# Appendix: Long-range dopant density and the short-range force

## A.1 Conventions and the filtered dopant

Here $q>0$ is the elementary charge, an electron has charge $-q$, and $\epsilon$ is the static permittivity. Fourier transforms follow $g(\mathbf r)=\int \frac{d^3k}{(2\pi)^3}\,g_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}$. A singly ionised point dopant at the origin has number density $\delta(\mathbf r)$, whose components all equal 1. Keeping those with $k<k_c$ gives

$$
n_{\rm lr}(r)=\frac{1}{2\pi^2 r}\int_0^{k_c}k\sin(kr)\,dk
=\frac{k_c^3}{2\pi^2}\,\frac{\sin u-u\cos u}{u^3},\qquad u=k_c r .
$$

Since $(\sin u-u\cos u)/u^3\to 1/3$ as $u\to0$, the central density is $k_c^3/(6\pi^2)$.

In a uniform medium without mobile carriers, Poisson's equation divides each charge component by $\epsilon k^2$. Hence

$$
\psi_{\rm lr}(r)=\frac{q}{2\pi^2\epsilon}\int_0^{k_c}\frac{\sin kr}{kr}\,dk
=\frac{q\,\mathrm{Si}(k_c r)}{2\pi^2\epsilon r},\qquad
\psi_{\rm lr}(0)=\frac{qk_c}{2\pi^2\epsilon}.
$$

The remainder of the Coulomb potential is the short-range part,

$$
\psi_{\rm sr}(r)=\frac{q}{4\pi\epsilon r}\left[1-\frac{2}{\pi}\mathrm{Si}(k_c r)\right],
$$

which contains the components with $k>k_c$.

## A.2 Model of the source and drain

Take arsenic in silicon at $N=$ 10²⁰ cm$^{-3}$, with every dopant singly ionised and the dopant positions independent and uniformly distributed. The relative permittivity is 11.7 (Ioffe Institute, compiled value at 300 K). The electrons have density $N$ and fill Fermi spheres in an assumed 6 equivalent isotropic valleys, with an assumed mass $m=$ 0.3 $m_e$. Scattering between valleys is left out of the model. Then

$$
k_F=\left(\frac{3\pi^2N}{g_v}\right)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad
k_s^2=\frac{q^2}{\epsilon}\frac{dN}{dE_F}=\frac{3q^2N}{2\epsilon E_F}.
$$

Here $g_v$ is the number of valleys and $k_s$ is the Thomas–Fermi screening wave number. Linear screening replaces $k^2$ by $k^2+k_s^2$ in the denominator of each potential component. It does not mix components, so the division at $k_c$ survives screening.

The cutoff is tied to screening by $k_c=b\,k_s$, with an assumed $b=$ 0.5. Lattice scattering has an assumed momentum relaxation rate $\Gamma_L=$ 5 × 10¹² s$^{-1}$.

Consider a patch in which the long-range density is taken as flat, so that there is no diffusion current. The field $\mathcal E$ in the patch comes from the Poisson equation. The mobility model supplies the friction rate $\Gamma_L+\Gamma_{\rm sr}$, where $\Gamma_{\rm sr}$ is the momentum relaxation rate due to dopant components with $k>k_c$. The task is to find the local mobility $\mu=-v/\mathcal E$, where $v$ is the mean electron velocity.

## A.3 Wrong attempt: the short-range potential is added

**This derivation is wrong.** It argues that a point dopant has a complete Coulomb potential, so the short-range part missing from the Poisson solution must be restored in the drift-diffusion equation. The steady momentum balance per electron is then written as

$$
0=-q\mathcal E-m(\Gamma_L+\Gamma_{\rm sr})v+F_{\rm sr},
$$

where $F_{\rm sr}$ is the mean force of the screened short-range potential on the drifting electrons. Elastic scattering by that potential reduces their mean momentum at the rate $\Gamma_{\rm sr}mv$, so $F_{\rm sr}=-m\Gamma_{\rm sr}v$. The attempt concludes

$$
\mu_{\rm wrong}=\frac{q}{m(\Gamma_L+2\Gamma_{\rm sr})}.
$$

For the stated model this gives 164 cm$^2$ V$^{-1}$ s$^{-1}$.

## A.4 The symptom

Let $k_c\to0$ and $\Gamma_L\to0$. The Poisson equation then holds the mean dopant density alone, and the whole fluctuating Coulomb potential belongs to the short-range part. Fermi's golden rule gives one relaxation rate for this potential, $\Gamma_{\rm sr}(k_c\to0)=$ 1.81 × 10¹³ s$^{-1}$. The attempt gives 3.62 × 10¹³ s$^{-1}$.

For independent dopants the golden-rule rate is proportional to their density when $k_F$ and $k_s$ are held fixed. The attempt therefore returns the scattering of $2N$ dopants in a patch that contains $N$.

## A.5 The faulty line

The fault is the term $+F_{\rm sr}$ in the momentum balance. The friction $-m\Gamma_{\rm sr}v$ is already the mean force exerted by the short-range potential. Writing that force a second time adds no missing physics; it counts the same momentum transfer twice.

## A.6 Mended derivation

The balance with each force entered once is

$$
0=-q\mathcal E-m(\Gamma_L+\Gamma_{\rm sr})v,
\qquad
\mu=\frac{q}{m(\Gamma_L+\Gamma_{\rm sr})}.
$$

It remains to find $\Gamma_{\rm sr}$. In the Born approximation a dopant scatters an electron through the potential-energy component $U_k=-q^2/[\epsilon(k^2+k_s^2)]$, where $k$ is now the transferred wave number. At the Fermi surface the density of final states per spin and valley is $mk_F/(2\pi^2\hbar^2)$. With scattering angle $\theta$,

$$
\Gamma_{\rm sr}=\frac{2\pi}{\hbar}N\,\frac{mk_F}{2\pi^2\hbar^2}\;
\frac12\int_{k>k_c}|U_k|^2(1-\cos\theta)\,d(\cos\theta).
$$

Elastic scattering obeys $k^2=2k_F^2(1-\cos\theta)$. The integration measure therefore becomes $k\,dk/k_F^2$, with $k$ running from $k_c$ to $2k_F$, and

$$
\Gamma_{\rm sr}=\frac{Nm}{4\pi\hbar^3k_F^3}\int_{k_c}^{2k_F}k^3|U_k|^2\,dk .
$$

Insert $N/k_F^3=g_v/(3\pi^2)$ and set $t=(2k_F/k_s)^2$. For $k_c<2k_F$, integration gives

$$
\Gamma_{\rm sr}=\frac{g_vmq^4}{12\pi^3\hbar^3\epsilon^2}\,J,
$$

$$
J=\frac12\left[\ln\frac{1+t}{1+b^2}+\frac{1}{1+t}-\frac{1}{1+b^2}\right].
$$

At $k_c=2k_F$, where $b^2=t$, $J$ vanishes because no elastic transition on the Fermi surface has a larger wave-number transfer. As $k_c\to0$ with $\Gamma_L=0$, the mended balance returns the golden-rule rate once, which removes the symptom.

The simulation therefore uses $n_{\rm lr}$ in the Poisson equation and $\Gamma_{\rm sr}$ in the mobility. The potential $\psi_{\rm sr}$ is not added to the drift-diffusion equation.

## A.7 Size of the error

The model has $k_s=$ 1.71 nm$^{-1}$, $k_c=$ 0.855 nm$^{-1}$ and $2k_F=$ 1.58 nm$^{-1}$, so the condition $k_c<2k_F$ is met. The filtered dopant has a central density of 1.06 × 10¹⁹ cm$^{-3}$. Its central potential in the unscreened medium is 67.0 mV.

The short-range rate is $\Gamma_{\rm sr}=$ 1.54 × 10¹³ s$^{-1}$, and the mended mobility is 287 cm$^2$ V$^{-1}$ s$^{-1}$. At fixed electron density the local resistivity $\rho$ is proportional to $1/\mu$, so

$$
\frac{\rho_{\rm wrong}}{\rho}-1=\frac{\Gamma_{\rm sr}}{\Gamma_L+\Gamma_{\rm sr}} .
$$

The attempt overstates the local resistivity by 75.5 %. The next table repeats the calculation for two further assumed cutoff ratios, with the other parameters unchanged.

| $k_c/k_s$ | Mended $\mu$ (cm$^2$ V$^{-1}$ s$^{-1}$) | Wrong $\mu$ (cm$^2$ V$^{-1}$ s$^{-1}$) | Resistivity error (%) |
|---:|---:|---:|---:|
| 0.25 | 256 | 144 | 78.1 |
| 0.5 | 287 | 164 | 75.5 |
| 0.75 | 447 | 276 | 61.9 |

Raising $k_c$ moves Fourier components from the friction to the Poisson equation. This lowers $\Gamma_{\rm sr}$, raises the mended local mobility and reduces the part that the attempt counts twice. These mobilities and errors belong to the model with its assumed valleys, mass, cutoff and lattice rate.

The plot below shows both mobilities against the cutoff ratio $k_c/k_s$, from zero to the point where $k_c$ reaches $2k_F$, with $N=$ 10²⁰ cm$^{-3}$, $\Gamma_L=$ 5 × 10¹² s$^{-1}$ and the other parameters held fixed. The wrong mobility lies below the mended one until both meet at the value for lattice scattering alone, 1170 cm$^2$ V$^{-1}$ s$^{-1}$, where $\Gamma_{\rm sr}$ vanishes and nothing is left to count twice.

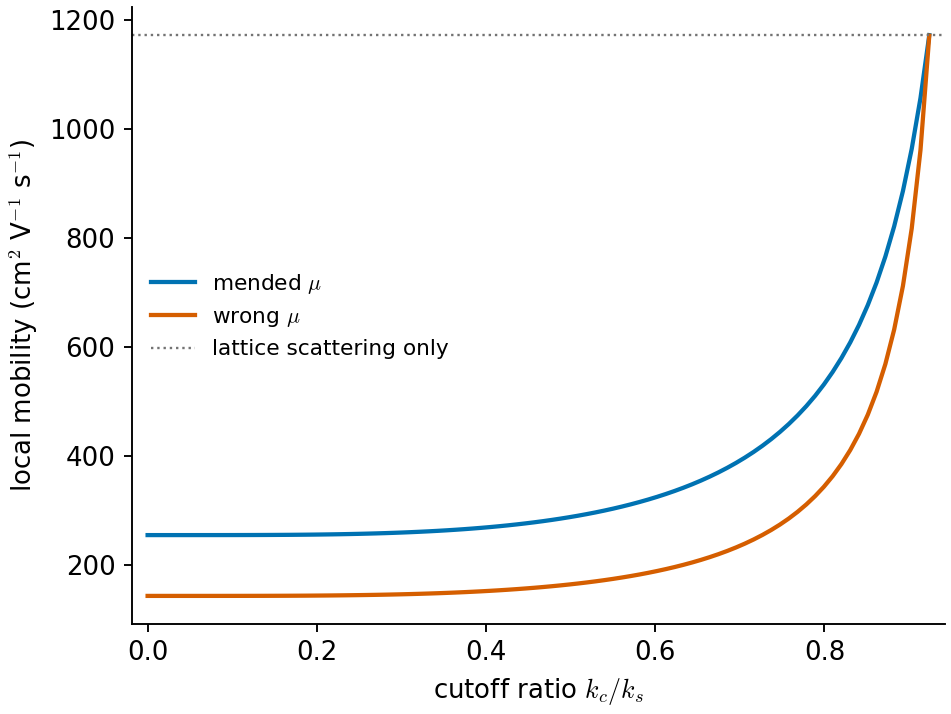

